\section*{How does junction noise pass from thermal noise to shot noise?}

\textbf{Question.} An ideal junction obeys $I=I_0\,(e^{qV/kT}-1)$. At $V=0$ its current noise has to be the thermal noise $4kTG$ of its conductance $G$. For a one-way stream of independent carriers I know the shot-noise formula $2q|I|$. If the forward and reverse flows are independent, what is the low-frequency noise at an arbitrary bias, and how does it reach these two limits? I would like to apply it to a long-channel silicon MOSFET below threshold, at 300 K with a drain-source bias of 75 mV.

\textbf{Answer.} The two flows subtract in the current but add in the noise:
\begin{equation}
S_I=2q\,(I+2I_0)=2qI\coth\frac{qV}{2kT}. \label{result}
\end{equation}
At $V=0$ the last form is understood as its limit. Thermal noise and shot noise are thus the two ends of one expression. Here is the derivation.

\subsection*{Premises and conventions}

\begin{itemize}
\item $q>0$ is the elementary charge, $k$ the Boltzmann constant and $T$ the temperature of both reservoirs that the junction connects.
\item $S_I(f)$ is the one-sided spectral density, defined for $f>0$. With the autocovariance $C(\tau)$ of the current,
\begin{equation}
S_I(f)=2\int_{-\infty}^{\infty}C(\tau)\cos(2\pi f\tau)\,d\tau . \label{wk}
\end{equation}
``Low frequency'' means the limit $f\to0$.
\item All terminal voltages are held fixed. Carriers move independently of one another in a potential profile that does not fluctuate.
\item The reservoirs are nondegenerate. Each emits carriers into the junction as a Poisson process, at a rate proportional to $e^{\mu/kT}$, where $\mu$ is its electrochemical potential.
\item Every emitted carrier ends in one of the two reservoirs after a finite time.
\item Forward means from reservoir 1 to reservoir 2, with $\mu_1-\mu_2=qV$. The sign of $I$ is chosen so that a forward passage counts as $+q$.
\end{itemize}

\subsection*{Step 1: from random passages to a spectrum}

Each emitted carrier induces a current pulse in the outer circuit. Sort the pulses into classes $j$ by their shape $h_j(t)$. Independent sorting of a Poisson process gives independent Poisson processes, so class $j$ has its own rate $r_j$. If $dN_j(s)$ is the number of class-$j$ pulses that start between $s$ and $s+ds$, the current is
\begin{equation}
I(t)=\sum_j\int h_j(t-s)\,dN_j(s).
\end{equation}
A Poisson count has equal mean and variance, here $r_j\,ds$. Counts in different intervals or classes are uncorrelated. Therefore
\begin{equation}
\langle I\rangle=\sum_j r_jQ_j,\qquad
C(\tau)=\sum_j r_j\int h_j(s)\,h_j(s+\tau)\,ds,
\end{equation}
where $Q_j=\int h_j(s)\,ds$ is the charge carried by one pulse. Now set $f=0$ in \eqref{wk}. For absolutely integrable pulses the order of integration may be exchanged, and the integral over $\tau$ turns the second factor $h_j$ into $Q_j$:
\begin{equation}
S_I(0)=2\sum_j r_jQ_j^2 . \label{carson}
\end{equation}

The details of the pulse shape have dropped out, and the transferred charge remains. It has three possible values:
\begin{itemize}
\item A carrier that passes from reservoir 1 to reservoir 2 gives $Q=+q$.
\item A carrier that passes from 2 to 1 gives $Q=-q$.
\item A carrier that returns to the reservoir it came from gives $Q=0$, because the charge induced on the terminals is restored at the end.
\end{itemize}
Let $r_+$ and $r_-$ be the total rates of forward and reverse passages. Writing $I$ for the mean current from here on,
\begin{equation}
I=q\,(r_+-r_-),\qquad S_I=2q^2\,(r_++r_-). \label{sumdiff}
\end{equation}
The minus sign in the current becomes a plus sign in the noise because the charge enters squared.

\subsection*{Step 2: the two rates separately}

The current--voltage law fixes the difference of the rates. Their ratio follows from thermodynamics. Since carriers are independent and emission is proportional to $e^{\mu/kT}$,
\begin{equation}
r_+=K_{12}\,e^{\mu_1/kT},\qquad r_-=K_{21}\,e^{\mu_2/kT}.
\end{equation}
The coefficients depend on the potential profile but not on $\mu_1$ or $\mu_2$ at a given profile. Keep the profile that belongs to the bias $V$, and imagine both reservoirs at the same electrochemical potential. Independent carriers in this profile are then in equilibrium, and detailed balance requires equal rates in both directions. Hence $K_{12}=K_{21}$. Restoring the actual potentials gives
\begin{equation}
\frac{r_+}{r_-}=e^{(\mu_1-\mu_2)/kT}=e^{qV/kT}. \label{ratio}
\end{equation}

Insert this ratio into the current:
\begin{equation}
I=q\,r_-\left(e^{qV/kT}-1\right).
\end{equation}
Comparison with the junction law gives, for $V\neq0$,
\begin{equation}
q\,r_-=I_0,\qquad q\,r_+=I_0\,e^{qV/kT}. \label{rates}
\end{equation}
Continuity of the rates extends this to $V=0$.

\subsection*{Step 3: the noise at any bias}

Equations \eqref{sumdiff} and \eqref{rates} yield
\begin{equation}
S_I=2qI_0\left(e^{qV/kT}+1\right).
\end{equation}
The junction law says $I_0e^{qV/kT}=I+I_0$, which turns this into $S_I=2q(I+2I_0)$. For the second form, divide the sum of the flows by their difference:
\begin{equation}
\frac{e^{qV/kT}+1}{e^{qV/kT}-1}
=\frac{e^{qV/2kT}+e^{-qV/2kT}}{e^{qV/2kT}-e^{-qV/2kT}}
=\coth\frac{qV}{2kT}.
\end{equation}
Multiplication by $2qI$ completes \eqref{result}.

\subsection*{Step 4: the two limits}

\textbf{Zero bias.} The conductance is
\begin{equation}
G=\left.\frac{dI}{dV}\right|_{V=0}=\frac{qI_0}{kT}.
\end{equation}
Both flows equal $I_0$, so the mean current vanishes while the noise is
\begin{equation}
S_I=4qI_0=4kTG .
\end{equation}
This is the thermal noise, obtained here by counting passages.

\textbf{Large bias of either sign.} $I$ and $\coth(qV/2kT)$ both change sign with $V$, so
\begin{equation}
S_I=2q|I|\coth\frac{q|V|}{2kT}\;\longrightarrow\;2q|I|
\qquad\text{for } \frac{q|V|}{kT}\to\infty .
\end{equation}
Under forward bias $|I|$ grows without bound. Under reverse bias it tends to $I_0$, and the noise tends to $2qI_0$, half its zero-bias value.

\subsection*{Step 5: the subthreshold transistor}

Take an n-channel device of width $W$ and length $L$ at fixed gate voltage. The model has a surface potential that is uniform from source to drain, so electrons move along the channel by diffusion alone, with diffusion coefficient $D$. Their sheet density is $n_S$ at the source end. At the drain end the electrochemical potential is lower by $qV_{DS}$, so the density there is
\begin{equation}
n_D=n_S\,e^{-u},\qquad u=\frac{qV_{DS}}{kT}.
\end{equation}

Because the electrons are independent, those from the source and those from the drain can be treated separately. In the steady state each density profile is a straight line. The source electrons fall from $n_S$ to zero at the drain, and the drain electrons fall from $n_D$ to zero at the source. The two opposing currents therefore have the magnitudes
\begin{equation}
I_s=\frac{qWDn_S}{L}\qquad\text{and}\qquad I_s\,e^{-u}.
\end{equation}
Their difference is the drain current, and by \eqref{sumdiff} their sum sets the noise:
\begin{equation}
I_D=I_s\,(1-e^{-u}),\qquad
S_I=2qI_s\,(1+e^{-u})=2qI_D\coth\frac{u}{2}. \label{mos}
\end{equation}
This is the ideal junction under reverse bias, with $I_0=I_s$, $V=-V_{DS}$ and $I=-I_D$.

How does the channel noise pass from its thermal value to the shot noise of the drain current as the drain bias rises? The plot shows $S_I$ and the one-way formula $2qI_D$, both divided by $2qI_s$, against $V_{DS}$ at $T=$ 300 K and fixed $I_s$. The full noise falls from $4kTG$ while the one-way formula rises from zero, and the two meet at the common level $2qI_s$; at the bias in the question, 75 mV, a small gap remains.

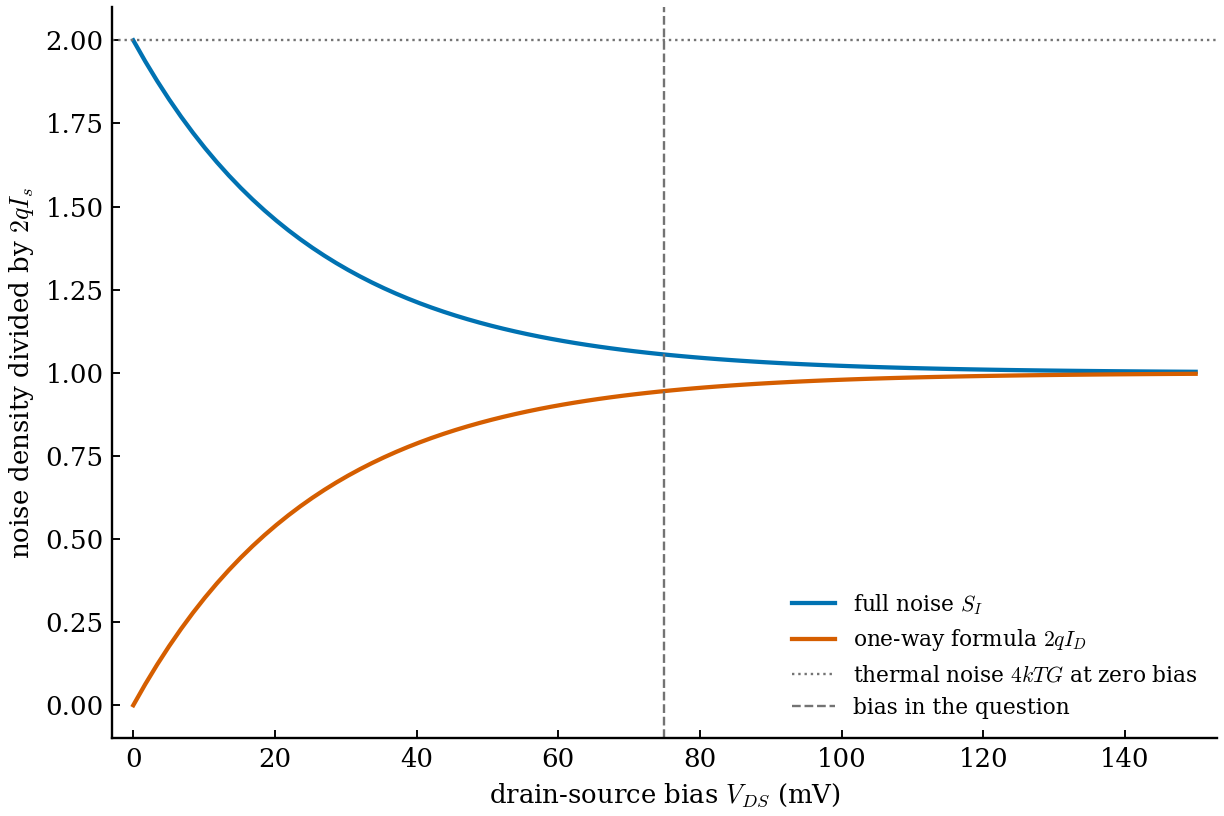

\subsection*{Numerical illustration}

Consider a model channel with $W=$ 10 µm and $L=$ 5 µm at 300 K. Its assumed diffusion coefficient is 10 cm$^2$/s, and its assumed sheet density at the source end is 10⁹ cm$^{-2}$. The drain-source bias is 75 mV.

\begin{itemize}
\item The thermal voltage $kT/q$ is 25.9 mV, so $u=$ 2.90.
\item The source-to-drain flow is $I_s=$ 3.20 nA, and the opposing flow is 0.176 nA.
\item The drain current, their difference, is $I_D=$ 3.03 nA.
\item The noise density from \eqref{mos} is $S_I=$ 1.08 × 10⁻²⁷ A$^2$/Hz.
\item The one-way formula $2qI_D$ would give 9.70 × 10⁻²⁸ A$^2$/Hz. The factor between the two is $\coth(u/2)=$ 1.12.
\end{itemize}

In a band of 1000 Hz over which $S_I$ keeps its low-frequency value, the rms noise current is $\sqrt{S_IB}=$ 1.04 pA. At this drain bias the model transistor thus has 11.6 \% more noise power than the one-way shot-noise formula assigns to its drain current. The excess is $4qI_se^{-u}$, four times $q$ times the opposing flow.